# Dresselhaus splitting in a [001] well: what density and width do

Dear colleague,

Suppose the electron density in your 15 nm InAs/AlSb well is raised from 10¹² cm$^{-2}$ to 1.2 × 10¹² cm$^{-2}$ at fixed width. Does the Dresselhaus spin splitting along [110] grow or shrink, and by how much? What changes if the density goes on to 1.8 × 10¹² cm$^{-2}$, if the well is instead narrowed to 12 nm, or if the Dresselhaus constant is halved? Each change starts from the original well.

I answer for a model well with your width and density. It has hard walls, a parabolic band, zero temperature and mirror-symmetric confinement. Its spin-orbit coupling is the bulk Dresselhaus term alone, with an assumed constant $\gamma=$ 30 meV nm$^3$. The energies below therefore belong to the model.

## The averaged Hamiltonian

Let $x,y,z$ lie along the cubic axes, with $z$ the growth direction. The bulk term is

$$H_D=\gamma\left[\sigma_xk_x(k_y^2-k_z^2)+\sigma_yk_y(k_z^2-k_x^2)+\sigma_zk_z(k_x^2-k_y^2)\right].$$

To first order in $\gamma$, we average it over the lowest subband, with $k_z=-i\,d/dz$ and $\psi(z)=\sqrt{2/L}\,\sin(\pi z/L)$. This function is real and vanishes at the walls, so $\langle k_z\rangle=0$ and the $\sigma_z$ term drops out. The second moment is

$$\langle k_z^2\rangle=\int_0^L\left(\frac{d\psi}{dz}\right)^2dz=\frac{\pi^2}{L^2}.$$

What remains is

$$H=\beta_1(-k_x\sigma_x+k_y\sigma_y)+\gamma k_xk_y(k_y\sigma_x-k_x\sigma_y),\qquad \beta_1=\gamma\langle k_z^2\rangle.$$

Now write $k_x=k\cos\theta$ and $k_y=k\sin\theta$. The identities $4\cos\theta\sin^2\theta=\cos\theta-\cos3\theta$ and $4\cos^2\theta\sin\theta=\sin\theta+\sin3\theta$ split the cubic term between two angular harmonics:

$$H=(\beta_1-\beta_3)k(-\cos\theta\,\sigma_x+\sin\theta\,\sigma_y)-\beta_3k(\cos3\theta\,\sigma_x+\sin3\theta\,\sigma_y),\qquad \beta_3=\frac{\gamma k^2}{4}.$$

The first harmonic has strength $\beta_1-\beta_3$ and the third has strength $\beta_3$. The spin splitting is twice the length of the vector multiplying the Pauli matrices:

$$\Delta(\theta)=2k\sqrt{(\beta_1-\beta_3)^2+\beta_3^2+2(\beta_1-\beta_3)\beta_3\cos4\theta}.$$

Along [110], $\theta=\pi/4$ and $\cos4\theta=-1$. There the Hamiltonian becomes

$$H=\frac{S}{2}\,\frac{\sigma_y-\sigma_x}{\sqrt2},\qquad S=2k(\beta_1-2\beta_3).$$

The splitting is $|S|$. The sign of $S$ says which spin state is lower: for $S>0$ it is the one with spin along $[1\bar10]$, and for $S<0$ the opposite one.

## Reasoning before numbers

I evaluate the splitting on the Fermi circle of the spin-degenerate band, $k=\sqrt{2\pi n}$. One ratio then controls the competition:

$$r=\frac{\beta_3}{\beta_1}=\frac{k^2}{4\langle k_z^2\rangle}=\frac{nL^2}{2\pi}.$$

For your well $r=$ 0.358. The constant $\gamma$ has cancelled, so this number does not depend on its assumed value.

**More electrons.** The motion across the well is unchanged, so $\beta_1$ stays fixed. The motion in the plane is faster, so $\beta_3$ grows in proportion to $n$. The first harmonic must weaken. Along [110] there is a contest, because the prefactor $k$ grows while the bracket shrinks. At fixed $L$ and $\gamma$, $S\propto\sqrt r\,(1-2r)$, and

$$\frac{d}{dr}\left[\sqrt r\,(1-2r)\right]=\frac{1-6r}{2\sqrt r}.$$

This is negative for $r>1/6$. Your well lies beyond that point, so $S$ falls.

**Many more electrons.** $S$ passes through zero at $r=1/2$, which means

$$n_0=\frac{\pi}{L^2}.$$

For the original width this is 1.40 × 10¹² cm$^{-2}$. The largest density in my question lies above it, so the order of the two spin states along [110] is reversed.

**A narrower well.** $\beta_1$ rises as $L^{-2}$, while $\beta_3$ stays fixed with the density. Both the first harmonic and $S$ must grow.

**Half the Dresselhaus constant.** Every coefficient and splitting is halved. The ratio $r$ and the density $n_0$ stay where they are.

## The calculation

For a density change $\delta n$ at fixed width, and for a width change from $L$ to $L'$ at fixed density, the relative changes of $A=\beta_1-\beta_3$ are

$$\left(\frac{\delta A}{A}\right)_L=-\frac{r}{1-r}\,\frac{\delta n}{n},\qquad \left(\frac{\delta A}{A}\right)_n=\frac{(L/L')^2-1}{1-r}.$$

Here $r$ is the value before the change. Both formulas hold for finite changes, because $\beta_3$ is linear in $n$ and $\beta_1$ is proportional to $L^{-2}$.

The coefficients are in meV nm and $S$ is in meV:

| Well | $\beta_1$ | $\beta_3$ | $\beta_1-\beta_3$ | $S$ |
|---|---:|---:|---:|---:|
| Original | 1.32 | 0.471 | 0.845 | 0.187 |
| Density 1.2 × 10¹² cm$^{-2}$ | 1.32 | 0.565 | 0.750 | 0.102 |
| Density 1.8 × 10¹² cm$^{-2}$ | 1.32 | 0.848 | 0.468 | −0.256 |
| Width 12 nm | 2.06 | 0.471 | 1.58 | 0.558 |
| $\gamma$ halved | 0.658 | 0.236 | 0.422 | 0.0936 |

The first density step lowers the first harmonic by 11.2 % and the [110] splitting by 45.7 %. The splitting responds more strongly because $\beta_3$ enters it twice.

The larger density step reverses $S$. Its magnitude ends above the original one, although the first harmonic has weakened by 44.6 %. A larger $|S|$ therefore does not imply a stronger first harmonic.

The electron density $n$ runs along the horizontal axis, and the curves give the signed [110] splitting $S$ for the original well, with $L=$ 15 nm and $\gamma=$ 30 meV nm$^3$, and for wells in which only the width is reduced to 12 nm or only $\gamma$ is halved. The original and halved-$\gamma$ curves cross zero at the same density, 1.40 × 10¹² cm$^{-2}$, whereas the curve for the narrower well stays positive throughout the plotted range.

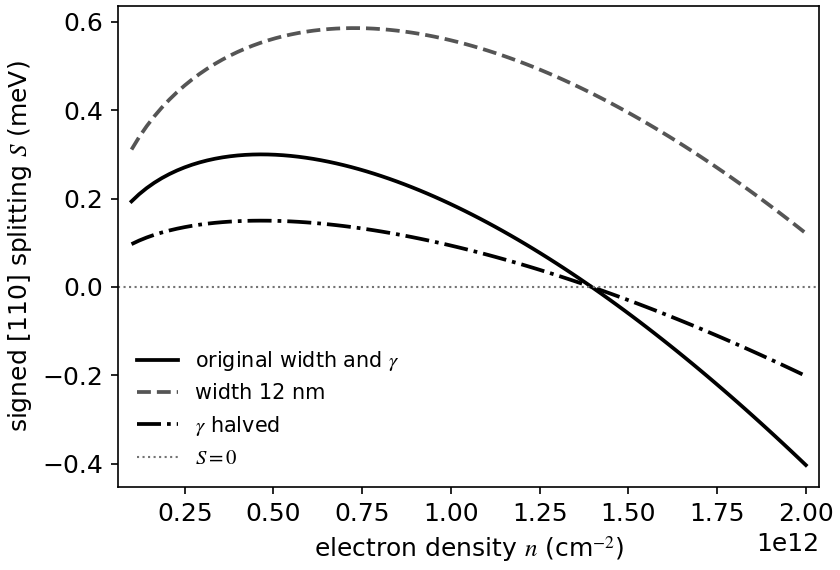

Narrowing the well raises the first harmonic by 87.6 % and multiplies the [110] splitting by 2.98.

## Can the first harmonic change sign too?

It would have to reach $r=1$. In the parabolic hard-wall model the second subband lies $3\hbar^2\pi^2/(2mL^2)$ above the first, and the Fermi energy measured from the first subband edge is $\hbar^2(2\pi n)/(2m)$. The second subband is empty if

$$nL^2<\frac{3\pi}{2},\qquad\text{that is}\qquad r<\frac34.$$

The mass cancels from this condition, and all the wells in the table satisfy it. Hence, while one subband is occupied, $\beta_1-\beta_3$ stays above $\beta_1/4$ for $\gamma>0$. Raising the density can reverse the spin order along [110] in this regime, but it cannot reverse the first harmonic.